# Optimum length and bandwidth of a tuned interdigital transducer

## Statement

A uniform interdigital transducer has $N$ finger pairs on a substrate with electromechanical coupling $K^2$. A parallel inductor tunes out its capacitance at the centre frequency $f_0$. Its electrical and acoustic quality factors are

$$Q_e=\frac{\pi}{4}\,\frac{1}{K^2N},\qquad Q_a=N .$$

They are equal at

$$N_{\rm opt}=\frac12\sqrt{\frac{\pi}{K^2}},\qquad \frac{1}{N_{\rm opt}}=2\sqrt{\frac{K^2}{\pi}} .$$

The second expression is the fractional bandwidth of either resonance alone at this length. In the smallest model, two coupled resonators fed by a matched source, $N_{\rm opt}$ gives the largest half-power bandwidth, and the response there is maximally flat:

$$T=\frac{1}{1+\tfrac14 (N_{\rm opt}x)^4},\qquad b_{\rm opt}=\frac{\sqrt2}{N_{\rm opt}}=2\sqrt2\,\sqrt{\frac{K^2}{\pi}} .$$

Here $T$ is the fraction of the available source power that is radiated, $x=f/f_0-f_0/f$, and $b$ is the full half-power width divided by $f_0$.

## Premises and conventions

- $K^2=2|\Delta v|/v$, where $\Delta v$ is the change of wave velocity when the free surface is electrically shorted.
- Each pair has capacitance $C_s$, so the total is $C_T=NC_s$. The crossed-field model gives the radiation conductance at $f_0$ as $G_0=8f_0C_sK^2N^2$.
- $Q_e=2\pi f_0C_T/G_0$ contains the radiation conductance but not the source conductance.
- The source conductance equals $G_0$ for each $N$ considered. The inductor and electrodes are lossless.
- Radiated power is counted in both directions along the surface.
- Time dependence is $e^{+i\omega t}$.

Substituting $C_T$ and $G_0$ gives

$$Q_e=\frac{2\pi f_0NC_s}{8f_0C_sK^2N^2}=\frac{\pi}{4}\,\frac{1}{K^2N}.$$

A longer transducer therefore has a lower electrical $Q$ and a higher acoustic $Q$, while the product $P=Q_eQ_a=(\pi/4)/K^2$ does not depend on $N$.

**The general argument.** Let the narrower of the two resonances set the band. The fractional bandwidth is then the smaller of $1/N$ and $(4/\pi)K^2N$. The first falls with $N$ and the second rises, so the smaller one is largest where they cross, at $N_{\rm opt}$.

## The two-resonator model

The first resonator is $C_T$ in parallel with the tuning inductor. Its susceptance is $G_0Q_ex$. The second represents the acoustic wave by a series resonant branch with resistance $1/G_0$ and quality factor $Q_a=N$:

$$Y_a=\frac{G_0}{1+iQ_ax}.$$

The power in its resistance is the radiated power. For a current source with internal conductance $G_0$,

$$T=\frac{4G_0\,\mathrm{Re}\,Y_a}{|G_0+iG_0Q_ex+Y_a|^2}
=\frac{4}{|(1+iQ_ex)(1+iQ_ax)+1|^2}.$$

The squared modulus is $(2-Px^2)^2+(Q_e+Q_a)^2x^2$. Since $(Q_e+Q_a)^2-4P=(Q_e-Q_a)^2$,

$$T=\frac{4}{4+(Q_e-Q_a)^2x^2+P^2x^4}.$$

**Optimum length.** $P$ is fixed by $K^2$, so $N$ enters through $(Q_e-Q_a)^2$ alone. At every $x\neq0$ the transmission is largest when this term vanishes, that is, when $Q_e=Q_a$. Because $T$ falls steadily with $|x|$, the half-power band is then also widest. This proves $N=N_{\rm opt}$.

**Bandwidth.** Setting $T=1/2$ gives, for any $N$,

$$b^2=\frac{-D+\sqrt{D^2+16P^2}}{2P^2},\qquad D=(Q_e-Q_a)^2 .$$

The band edges satisfy $f/f_0-f_0/f=\pm b$, so $f_\pm/f_0=\sqrt{1+b^2/4}\pm b/2$. Their difference is $b$, which confirms that $b$ is the full fractional width. At $D=0$, $b^2=2/P=(8/\pi)K^2$.

## Numbers

Take a model transducer on a weakly coupling substrate of the ST-quartz kind, with assumed $K^2$ = 0.1 percent and assumed $C_s$ = 0.5 pF per pair. The centre frequency is 100 MHz. The results belong to this model.

| Quantity | Value |
|---|---|
| $N_{\rm opt}$ before rounding | 28.02 |
| Nearest whole number of pairs | 28 |
| $Q_e$ at that whole number | 28.05 |
| Total capacitance $C_T$ | 14 pF |
| Tuning inductance | 181 nH |
| Matched source resistance $1/G_0$ | 3190 Ω |
| General estimate $1/N_{\rm opt}$ | 3.57 percent |
| Two-resonator half-power width $b$ | 5.05 percent |
| The same width in frequency | 5.05 MHz |

## Comparison with a finite array

The series branch replaces the response of a finite array by a single pole. To test this step, consider $N$ identical pairs without reflections or propagation loss. A wave crosses the array in a time $N/f_0$. After a fraction $s$ of this time, a fraction $1-s$ of the launched wave pattern still overlaps the array. With the sum over pairs replaced by an integral, and to first order in detuning,

$$\frac{Y_A}{G_0}=2\int_0^1(1-s)e^{-2iXs}\,ds
=\frac{\sin^2X}{X^2}+i\,\frac{\sin2X-2X}{2X^2},\qquad X=\pi N\frac{f-f_0}{f_0}.$$

Near the centre this is $1-2iX/3$. In the same order $x=2X/(\pi N)$, so a single pole gives $1-2iQ_aX/(\pi N)$. Equal slopes require $Q_a=\pi N/3$, which is 1.05 $N$. This is the sense in which the acoustic $Q$ is about $N$. With this choice, equality of the two quality factors gives $N=\tfrac12\sqrt{3/K^2}$, or 27.4 pairs before rounding.

The full array admittance can also replace $Y_a$ in the power formula, with $Q_ex=2XN_{\rm opt}^2/(\pi N^2)$. Solving $T=1/2$ gives the last column below. Both widths are multiplied by $N_{\rm opt}$, which removes $K^2$ from the comparison.

| $N/N_{\rm opt}$ | Two resonators, $bN_{\rm opt}$ | Finite array, $bN_{\rm opt}$ |
|---|---|---|
| 1/2 | 1.08 | 1.12 |
| 3/4 | 1.36 | 1.33 |
| 1 | 1.41 | 1.22 |
| 4/3 | 1.36 | 0.993 |
| 2 | 1.08 | 0.656 |

The general estimate assigns the value 1 to this scaled width at $N_{\rm opt}$. The two-resonator model gives $\sqrt2$ there, and the array gives a value between the two. The two-resonator width is unchanged when $N/N_{\rm opt}$ is inverted, because this exchanges $Q_e$ and $Q_a$. The array lacks this symmetry: its half-power width is larger at $3N_{\rm opt}/4$ than at $N_{\rm opt}$. Equality of the quality factors therefore locates the maximum of the two-resonator model exactly, and it is an estimate for the finite array.

The two-resonator model, the finite array and the general estimate are compared by their scaled bandwidths as functions of $N/N_{\rm opt}$, with the source matched at each length; in this scaling the curves hold for any $K^2$. On the logarithmic length axis the two-resonator curve and the general estimate are symmetric about their maximum at $N_{\rm opt}$, whereas the array curve peaks at a shorter length.

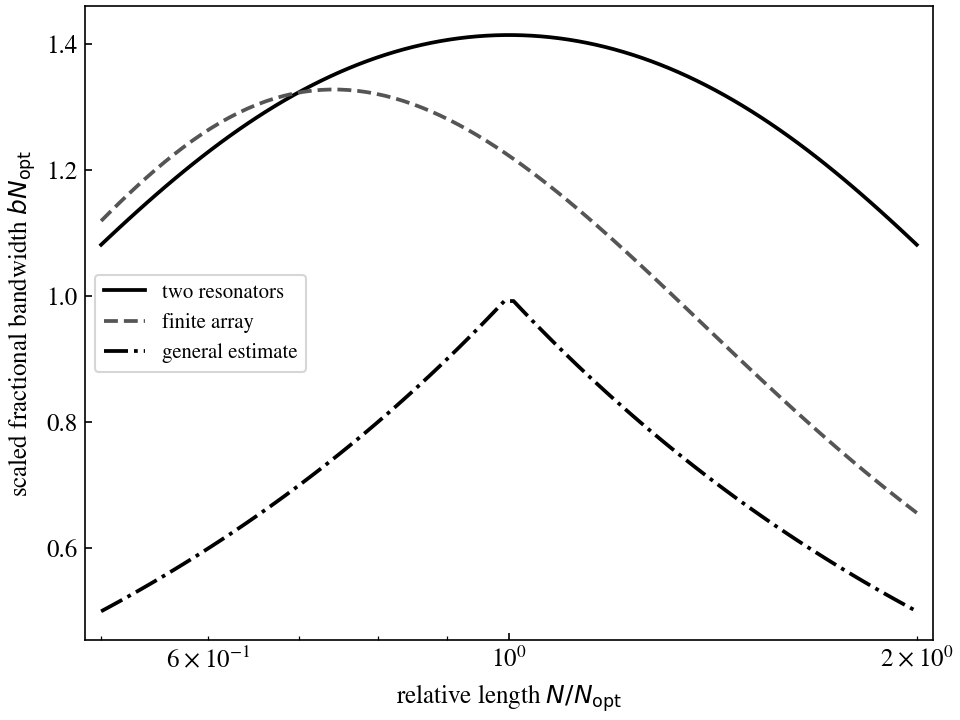

In both descriptions, a fixed $N/N_{\rm opt}$ makes the fractional bandwidth proportional to $\sqrt{K^2}$. Doubling the bandwidth at the optimum thus requires four times the coupling and half as many finger pairs.